# One electron at 0.72 eV

Today's electron starts in the bulk of an n-type semiconductor and heads for a metal contact. The bands bend upward by an assumed 0.8 eV on the way, and it has 0.72 eV to spend. Classically it turns back a few nanometres short of the metal.

I calculated its chance of tunnelling twice: once with the bare barrier, and once with the image force, the attraction between the electron and the charge it induces in the metal. The model has 10²³ donors per cubic metre, relative permittivity 10, an electron mass of 0.2 free-electron masses and a temperature of 300 K, roughly the regime of gallium nitride. The transmission $T$ is a WKB estimate, set to 1 above the barrier top.

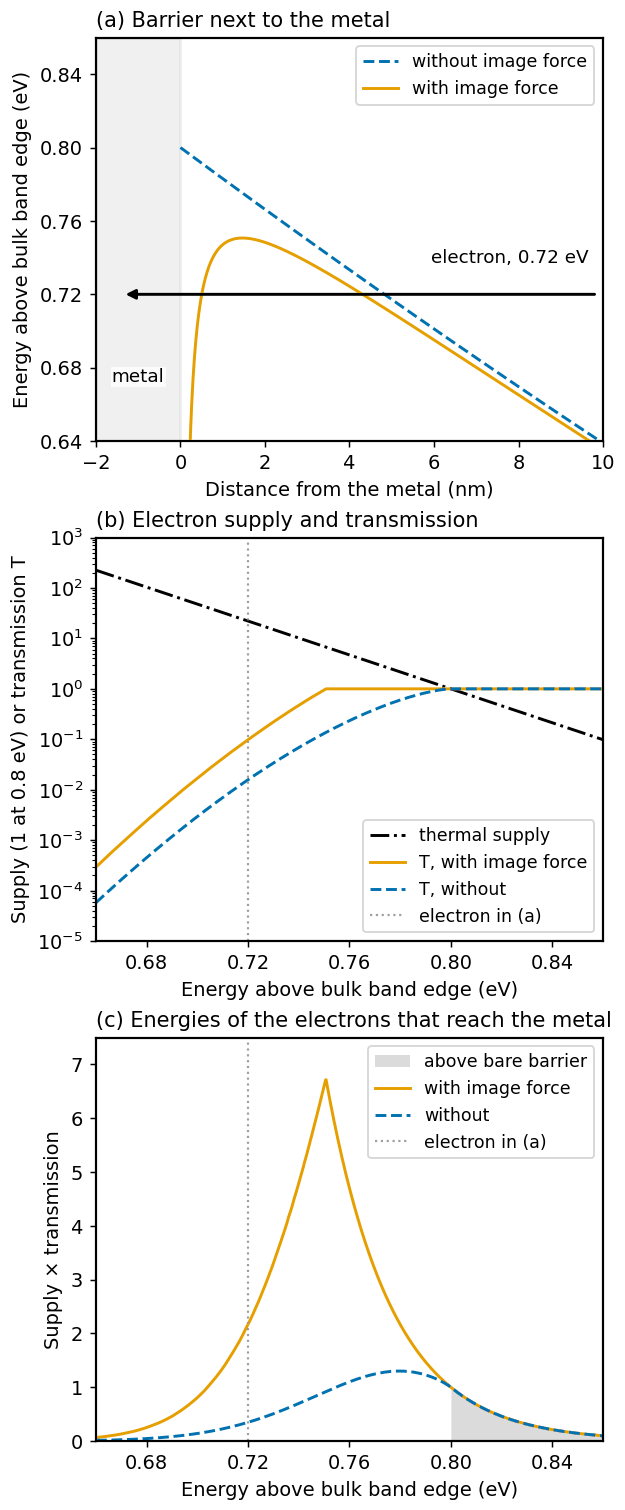

Follow the arrow in (a) from right to left. With the image force, the electron enters the barrier slightly later. It also comes out *before* the metal: the orange curve drops below the arrow with about half a nanometre still to go.

Now the dotted line in (b), which marks the same electron. The orange transmission is well above the blue one, by most of a decade. Is the shorter tunnel enough to explain that?

## Shorter tunnel, or lower roof?

WKB gives $T = e^{-K}$. Here $K$ is 4.58 times the tunnel length in nm, times the average of $\sqrt{\text{barrier} - \text{electron energy}}$ along it, with energies in eV.

**Bare barrier.** Above the arrow, the blue line makes a near-triangle, 0.08 eV high and 4.8 nm long. For a triangle, the average root is 2/3 of the root at the top:

$$K \approx 4.58 \times \tfrac{2}{3}\sqrt{0.08} \times 4.8 \approx 4.15, \qquad T \approx 0.016$$

That agrees with the blue curve at the dotted line.

**Shorten the tunnel only.** The orange crossings are at about 0.5 and 4.3 nm, so the length is 3.8 nm. Keeping the old average root:

$$K \approx 4.15 \times \frac{3.8}{4.8} \approx 3.29, \qquad T \approx 0.037$$

A gain of little more than two. Not enough.

**Lower the roof too.** The orange top is only about 0.031 eV above the arrow. I treat the hump as an upside-down parabola, for which the average root is $\pi/4 \approx 0.785$ of the root at the top:

$$K \approx 4.58 \times 0.785\sqrt{0.031} \times 3.8 \approx 2.41, \qquad T \approx 0.09$$

Checked against the orange curve at the dotted line: close enough for a hump that isn't really symmetric. So the electron gains from both changes, and its chance rises nearly sixfold.

## More tunnelling, but a smaller share

I expected the image force to make tunnelling more dominant in the total flow as well. Panel (c) can test that. It multiplies each transmission by the thermal supply of electrons, so areas under the curves compare flows towards the metal. (At zero bias an equal flow comes back.)

For the bare barrier, everything left of 0.80 eV tunnels. I read the blue curve at the labelled energies, 0.04 eV apart, and count the last height half:

$$0.04 \times (0.05 + 0.35 + 1.1 + 0.5) = 0.08$$

The electrons going over the top form the grey tail. It starts at height 1 and falls by a factor $e$ every 0.026 eV, so its full area, continued past the right edge, is 0.026. Tunnelling wins by about three to one.

With the image force, the dividing line moves to the sharp orange peak, because that is where the barrier top now lies. Call the peak's height $h$ and read it from the axis. The over-the-top area is $0.026\,h$. For the tunnelling area I step down from the peak in strides of 0.03 eV, reading about 2.2 and 0.5:

$$0.03 \times \left(\frac{h}{2} + 2.2 + 0.5\right)$$

Put in $h$, and the two areas come out nearly equal. Tunnelling has gone from about three quarters of the flow to about half, although every electron that still tunnels does so more easily than before.

The reason is in the position of the blue hump. Its maximum lies to the *right* of the orange peak. The electrons that were the bare barrier's most productive tunnellers now have enough energy to pass over the lowered top. They still reach the metal, in greater numbers, but they count as over-the-top electrons. The tunnelling flow roughly doubled, while the over-the-top flow grew by the full factor $h$.

That also gives $h$ a meaning. At the peak $T = 1$, so $h$ is simply the supply at the new top relative to the supply at the old one. Lowering the top by about 0.049 eV should give

$$h = e^{0.049/0.02585}$$

which can be checked against the height just read.

One caution beside the result: the point of that peak comes from the recipe. WKB is poor close to a barrier top, and real electrons just above it are partly reflected, so a proper transmission would pass smoothly through this region. I'd trust "three to one becomes roughly even" as an estimate of size, not as a precise ratio.

My electron at 0.72 eV is still a tunneller in both versions. A companion at 0.78 eV is not.